# Counting the guided modes of a large channel waveguide

A channel waveguide with core area $A$ and core index $n_1$, surrounded by a uniform cladding of index $n_2<n_1$, guides at vacuum wavelength $\lambda$

$$
N\simeq\frac{2\pi A\,(n_1^2-n_2^2)}{\lambda^2}
$$

modes, both polarisations included. The sign $\simeq$ means that the ratio of the two sides tends to 1 as the core becomes large compared with $\lambda/\sqrt{n_1^2-n_2^2}$.

This page derives the count twice. Route A fits standing waves into the core and traps the number of modes between two counts of lattice points. Route B puts the guide in thermal equilibrium and compares the power per mode with the power in a cone of rays. The last section lists what each route assumes.

## Conventions and the working example

- The guide is lossless and unchanged along $z$. Fields vary as $e^{i(\beta z-\omega t)}$, with $\omega=2\pi\nu$ and $k_0=2\pi/\lambda=\omega/c$.
- The effective index of a mode is $n_{\rm eff}=\beta/k_0$.
- A guided mode has $\beta>n_2k_0$ and a field that is square-integrable over the cross-section. Its field decays in the cladding, because the squared transverse wavenumber there, $n_2^2k_0^2-\beta^2$, is negative.
- $N$ counts modes that carry power towards $+z$. The same number travels towards $-z$.
- The index step enters through $\kappa=k_0\sqrt{n_1^2-n_2^2}$, the largest transverse wavenumber that a guided wave can have in the core. It follows from $k_\perp^2=n_1^2k_0^2-\beta^2$ and $\beta>n_2k_0$.

In terms of $\kappa$ the result reads $N\simeq A\kappa^2/(2\pi)$.

The example is a square polymer core of side $a=$ 50 µm on a silicon board, used at $\lambda=$ 850 nm. It is treated as a model system with assumed indices $n_1=$ 1.57 and $n_2=$ 1.55. The cladding is taken to fill the whole plane outside the core, so the board does not enter the calculation. The formula then gives $N\simeq$ 1357.

## Route A: standing waves and two bounds

### From Maxwell's equations to a scalar problem

In a non-magnetic medium without free charge, Maxwell's equations give

$$
\nabla^2\mathbf E+k_0^2n^2\mathbf E=-\nabla\left(\mathbf E\cdot\nabla\ln n^2\right).
$$

The right-hand side couples the field components at the core wall. Route A sets it to zero, which is the weak-guidance premise. The transverse components $E_x$ and $E_y$ then obey the same scalar equation independently, and each scalar solution $\psi(x,y)$ supplies two modes, one per polarisation. If $N_s$ is the number of scalar solutions, $N=2N_s$.

Let $\chi=1$ in the core and $\chi=0$ outside. With $n^2=n_2^2+(n_1^2-n_2^2)\chi$ the scalar equation becomes

$$
\left(-\nabla_\perp^2-\kappa^2\chi\right)\psi=-\left(\beta^2-n_2^2k_0^2\right)\psi .
$$

This has the form of a Schrödinger equation for a well of depth $\kappa^2$. A guided mode has $\beta^2>n_2^2k_0^2$, so it is a bound state with a negative eigenvalue. The task is to count the negative eigenvalues.

### Counting with a quadratic form

Multiply the left-hand side by $\psi^*$, integrate over the plane and integrate by parts. This gives the quadratic form

$$
Q[\psi]=\int|\nabla_\perp\psi|^2\,dx\,dy-\kappa^2\int_{\rm core}|\psi|^2\,dx\,dy .
$$

The well is bounded in depth and extent, so the continuous spectrum starts at zero. The min-max principle then states that $N_s$ equals the largest dimension of a space of functions on which $Q$ is negative for every nonzero member. The functions must be square-integrable together with their gradients.

This turns the count into two questions. A space on which $Q<0$ gives a lower bound on $N_s$. A proof that no larger space has this property gives an upper bound.

### Lower bound: waves that vanish at the wall

Place the square core at $0<x<a$, $0<y<a$. Take the functions

$$
u_{pq}=\frac2a\sin\frac{p\pi x}{a}\sin\frac{q\pi y}{a},\qquad p,q=1,2,3,\dots
$$

inside the core and zero outside. They are continuous at the wall, orthonormal, and have orthogonal gradients. Their squared wavenumbers are

$$
k_{pq}^2=\frac{\pi^2}{a^2}\,(p^2+q^2).
$$

For a combination $\psi=\sum c_{pq}u_{pq}$ the form is therefore

$$
Q[\psi]=\sum|c_{pq}|^2\left(k_{pq}^2-\kappa^2\right).
$$

Use the functions with $k_{pq}<\kappa$. Every term is then negative or zero, and at least one is negative if $\psi\ne0$. Define

$$
R=\frac{\kappa a}{\pi}=\frac{2a}{\lambda}\sqrt{n_1^2-n_2^2}.
$$

The condition $k_{pq}<\kappa$ becomes $p^2+q^2<R^2$. If $N_D$ is the number of pairs with $p,q\ge1$ that satisfy it, then $N_s\ge N_D$.

### Upper bound: waves with zero slope at the wall

Now take the cosine products

$$
v_{pq}\propto\cos\frac{p\pi x}{a}\cos\frac{q\pi y}{a},\qquad p,q=0,1,2,\dots
$$

They form a complete orthogonal set on the core, have zero normal derivative at its wall, and have the same squared wavenumbers $k_{pq}^2$. Let $N_N$ be the number of pairs with $p,q\ge0$ and $p^2+q^2<R^2$.

Suppose that $Q$ were negative on a space of dimension greater than $N_N$. Orthogonality on the core to the $N_N$ functions $v_{pq}$ with $k_{pq}<\kappa$ imposes $N_N$ linear conditions. The space would therefore contain a nonzero $\psi$ that meets all of them. Inside the core this $\psi$ is built from waves with $k_{pq}\ge\kappa$, so

$$
\int_{\rm core}|\nabla_\perp\psi|^2\,dx\,dy\ \ge\ \kappa^2\int_{\rm core}|\psi|^2\,dx\,dy .
$$

Outside the core the integrand of $Q$ is $|\nabla_\perp\psi|^2\ge0$. Together these give $Q[\psi]\ge0$, which contradicts the supposition. Hence

$$
N_D\le N_s\le N_N .
$$

The evanescent tails have not been discarded. The upper bound allows any field in the cladding.

### Counting the lattice points

Both counts concern integer points in a quarter disk of radius $R$, whose area is $\pi R^2/4$.

For $N_D$, attach to each point $(p,q)$ the unit square that has this point as its upper right corner. These squares do not overlap and lie inside the quarter disk, so $N_D\le\pi R^2/4$.

For $N_N$, attach to each point the unit square that has it as its lower left corner. These squares cover the quarter disk, so $N_N\ge\pi R^2/4$.

The two counts differ by the points on the axes. Each axis holds $\lceil R\rceil$ points, where $\lceil R\rceil$ is the smallest integer not below $R$, and the origin is shared:

$$
N_N-N_D=2\lceil R\rceil-1<2R+1 .
$$

Both $N_s$ and $\pi R^2/4$ lie between $N_D$ and $N_N$. Their distance is therefore smaller than $2R+1$. Doubling for polarisation gives

$$
\left|N-\frac{\pi R^2}{2}\right|<4R+2 .
$$

Insert the definition of $R$:

$$
\frac{\pi R^2}{2}=\frac{\pi}{2}\,\frac{4a^2(n_1^2-n_2^2)}{\lambda^2}=\frac{2\pi a^2(n_1^2-n_2^2)}{\lambda^2}.
$$

This is the stated result with $A=a^2$. The bound divided by the estimate is

$$
\frac{4R+2}{\pi R^2/2}=\frac{8}{\pi R}+\frac{4}{\pi R^2},
$$

which tends to zero as $R\to\infty$. This proves the meaning given to $\simeq$.

### Other core shapes

For a bounded core of another shape, cover the plane with a grid of squares of side $s$. Let $A_-$ be the total area of the squares inside the core and $A_+$ that of all squares that meet it.

- Sine products on the inner squares give a lower bound on $N_s$, because functions on different squares do not overlap.
- Cosine products on all squares that meet the core give an upper bound, because the well is nowhere deeper than $\kappa^2$.

By the square result, each grid square contributes $\kappa^2s^2/(4\pi)$ plus a term that grows no faster than $\kappa s$. Divide by $\kappa^2$ and let $\kappa\to\infty$ at fixed $s$. The limiting values of $N_s/\kappa^2$ then lie between $A_-/(4\pi)$ and $A_+/(4\pi)$. If the core boundary has zero area, both $A_-$ and $A_+$ tend to $A$ as $s\to0$. Thus $N_s\simeq A\kappa^2/(4\pi)$, and $N=2N_s$ gives the result for this shape too.

## Route B: thermal power in modes and in rays

Let the guide and its surroundings be in equilibrium at temperature $T$. The power that guided light carries towards $+z$ in a narrow frequency interval can be written in two ways. One contains $N$ and the other contains $A$, so equating them yields the count.

### Power per guided mode

Consider a length $L$ of guide with periodic boundary conditions. Then $\beta$ takes values spaced by $2\pi/L$, and one mode family has $L\,d\beta/(2\pi)$ states in the interval $d\beta$. Each state is a harmonic oscillator with mean thermal energy, counted from its ground state,

$$
\Theta(\nu,T)=\frac{h\nu}{e^{h\nu/k_BT}-1}.
$$

In a lossless guide this energy moves at the group velocity $v_g=d\omega/d\beta$. One state has energy $\Theta/L$ per unit length and carries the power $v_g\Theta/L$. The states in $d\beta$ together carry

$$
\frac{v_g\Theta}{L}\,\frac{L\,d\beta}{2\pi}=\Theta\,\frac{d\omega}{2\pi}=\Theta\,d\nu .
$$

The length and the group velocity have cancelled. Each guided mode carries the same spectral power $\Theta$, whatever its field pattern, so $N$ modes carry

$$
P_\nu=N\,\Theta(\nu,T).
$$

### Which rays are guided

A ray in the core at angle $\theta$ to the $z$ axis has $\beta=n_1k_0\cos\theta$. The walls are parallel to $z$, so reflection leaves $\beta$ and therefore $\theta$ unchanged. The condition $\beta>n_2k_0$ selects the cone $\theta<\theta_c$ with

$$
\cos\theta_c=\frac{n_2}{n_1},\qquad n_1^2\sin^2\theta_c=n_1^2-n_2^2 .
$$

At any wall, the wavevector component along the wall is at least $\beta$. For a ray in the cone it exceeds $n_2k_0$, the largest value a propagating cladding wave can match. Such a ray is totally reflected at every wall it meets.

In the model core $\theta_c=$ 9.16°, measured inside the core.

### Power in the cone

Planck's law gives the spectral radiance of equilibrium radiation in a transparent isotropic medium of index $n_1$, both polarisations included:

$$
L_\nu=\frac{2n_1^2h\nu^3}{c^2}\,\frac{1}{e^{h\nu/k_BT}-1}=\frac{2n_1^2}{\lambda^2}\,\Theta(\nu,T).
$$

The leading 2 can be checked in vacuum. There $n_1=1$, and a surface receives the power $\pi\int_0^\infty L_\nu\,d\nu$ per unit area. With $\int_0^\infty x^3/(e^x-1)\,dx=\pi^4/15$ this equals

$$
\frac{2\pi^5k_B^4}{15h^3c^2}\,T^4=\sigma T^4,
$$

which is the Stefan–Boltzmann law.

Equilibrium radiance is the same in all directions. A beam at angle $\theta$ sees the projected area $A\cos\theta$, so the cone carries through the core cross-section

$$
P_\nu=A L_\nu\int_0^{2\pi}d\varphi\int_0^{\theta_c}\cos\theta\sin\theta\,d\theta=\pi A L_\nu\sin^2\theta_c .
$$

Insert $L_\nu$ and $\theta_c$:

$$
P_\nu=\frac{2\pi A}{\lambda^2}\,n_1^2\sin^2\theta_c\,\Theta=\frac{2\pi A\,(n_1^2-n_2^2)}{\lambda^2}\,\Theta .
$$

### Equating the two

The two expressions describe the same guided power. The factor $\Theta$ cancels, and with it the temperature:

$$
N\simeq\frac{2\pi A\,(n_1^2-n_2^2)}{\lambda^2}.
$$

## Working with the count

### How tightly the example is fixed

For the model core, $R=$ 29.4. Direct counting of the lattice points gives $N_D=$ 648 and $N_N=$ 707.

| Quantity | Number of modes, both polarisations |
|---|---|
| Lower bound $2N_D$ | 1296 |
| Formula | 1357 |
| Upper bound $2N_N$ | 1414 |

Within the scalar model, the true number lies between the first and last rows. The general bound $4R+2$ amounts to 8.8 % of the formula's value.

The same bound gives a positive lower limit on $N$ when it is smaller than the estimate. It equals the estimate when $\pi R^2-8R-4=0$, whose positive root is

$$
R_0=\frac{4+\sqrt{16+4\pi}}{\pi}.
$$

This is $R_0=$ 2.97, or a side of 5.06 µm at the model's indices and wavelength. For a smaller core the bound exceeds the estimate, but the limits $2N_D\le N\le2N_N$ still hold.

The limits that the general bound $4R+2$ sets on $N$, divided by the formula's value, are plotted against the side $a$ of a square core, with $\lambda=$ 850 nm, $n_1=$ 1.57 and $n_2=$ 1.55 held fixed. The lower limit rises through zero at $a=$ 5.06 µm, where $R=R_0$. Both limits approach 1 as the core grows, quickly at first and then slowly.

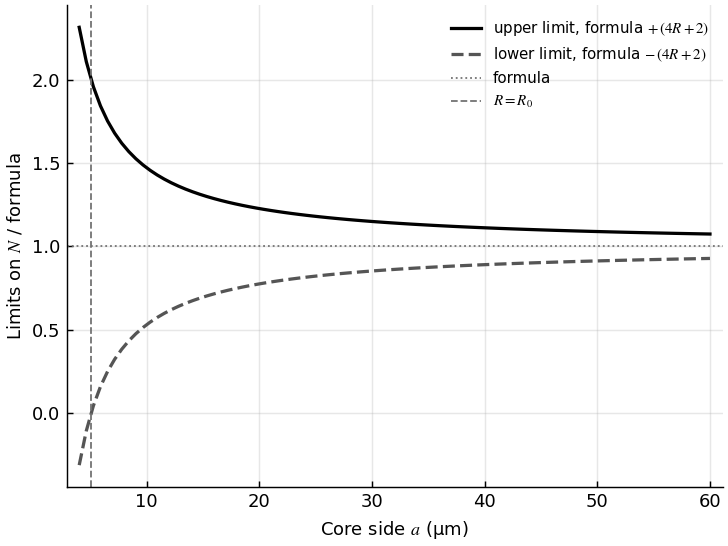

### A quarter disk, not a square

It is tempting to treat the channel as two crossed slabs and to accept every pair with $k_x<\kappa$ and $k_y<\kappa$. That region is a square in the $(k_x,k_y)$ plane. With two polarisations it gives $2R^2$ modes to leading order, which is too many by the factor

$$
\frac{2R^2}{\pi R^2/2}=\frac4\pi .
$$

For the model core the crossed-slab count would be 1727.

The surplus waves have $k_x<\kappa$ and $k_y<\kappa$ but $k_x^2+k_y^2>\kappa^2$. Each flat face, taken as infinite, reflects them totally. At a face normal to $x$, for example, the wavenumber along the face is $\sqrt{n_1^2k_0^2-k_x^2}$, which exceeds $n_2k_0$. Their propagation constant nevertheless satisfies

$$
\beta^2=n_1^2k_0^2-k_x^2-k_y^2<n_2^2k_0^2 .
$$

They fail the definition of a guided mode, so they do not belong in $N$.

### How the effective indices are distributed

Let $N(n)$ be the number of modes with $n_{\rm eff}>n$, where $n_2\le n<n_1$. Both routes give it with one change.

- In Route A, add $(n^2-n_2^2)k_0^2\int|\psi|^2\,dx\,dy$ to $Q$. The integrand outside the core stays non-negative, and inside the core $\kappa^2$ is replaced by $k_0^2(n_1^2-n^2)$.
- In Route B, narrow the cone to $\cos\theta>n/n_1$.

Either change leads to

$$
N(n)\simeq\frac{2\pi A\,(n_1^2-n^2)}{\lambda^2},\qquad -\frac{dN}{dn}\simeq\frac{4\pi A\,n}{\lambda^2}.
$$

The derivative is that of the smooth leading-order count. To this order the modes are spread evenly in $n_{\rm eff}^2$. Half of them have $n_{\rm eff}$ above $\sqrt{(n_1^2+n_2^2)/2}$, which is 1.5600 in the model.

The inverse of the density is the mean index spacing per mode. Near the cladding index it is $\lambda^2/(4\pi A n_2)=$ 1.48 × 10⁻⁵. Here the two polarisations count as separate modes, although the scalar model gives them equal indices.

## What each route assumes

**Both routes** take a straight, lossless guide with isotropic, uniform core and cladding. The cladding is unbounded, and the indices are those at the wavelength considered.

**Route A** further assumes:

1. The wall term in the vector wave equation is zero, so the two transverse field components obey one scalar equation.
2. The min-max principle applies. Its condition is met because the well has finite depth and extent.
3. For shapes other than the square, the core is bounded and its boundary has zero area.

It uses neither rays nor thermal physics. For a square core it yields an error bound at every $R$. For other shapes it yields the large-core limit.

**Route B** further assumes:

1. Guide and surroundings are in thermal equilibrium. This serves the derivation alone, since $T$ cancels.
2. Planck's law holds for the radiance in the core. Its coefficient $2n_1^2/\lambda^2$ takes the place of the lattice count.
3. Energy in a guided mode moves at the group velocity.
4. The core is wide enough for ray radiometry. Guided power is assigned to the cone $\theta<\theta_c$ over the area $A$, and wave corrections at the walls are left out.

It does not use the scalar equation, and it treats all core shapes alike. It gives the leading term without an error bound.

The factor 2 for polarisation also enters differently. Route A obtains it from two independent transverse components, and Route B from the radiance of unpolarised equilibrium light.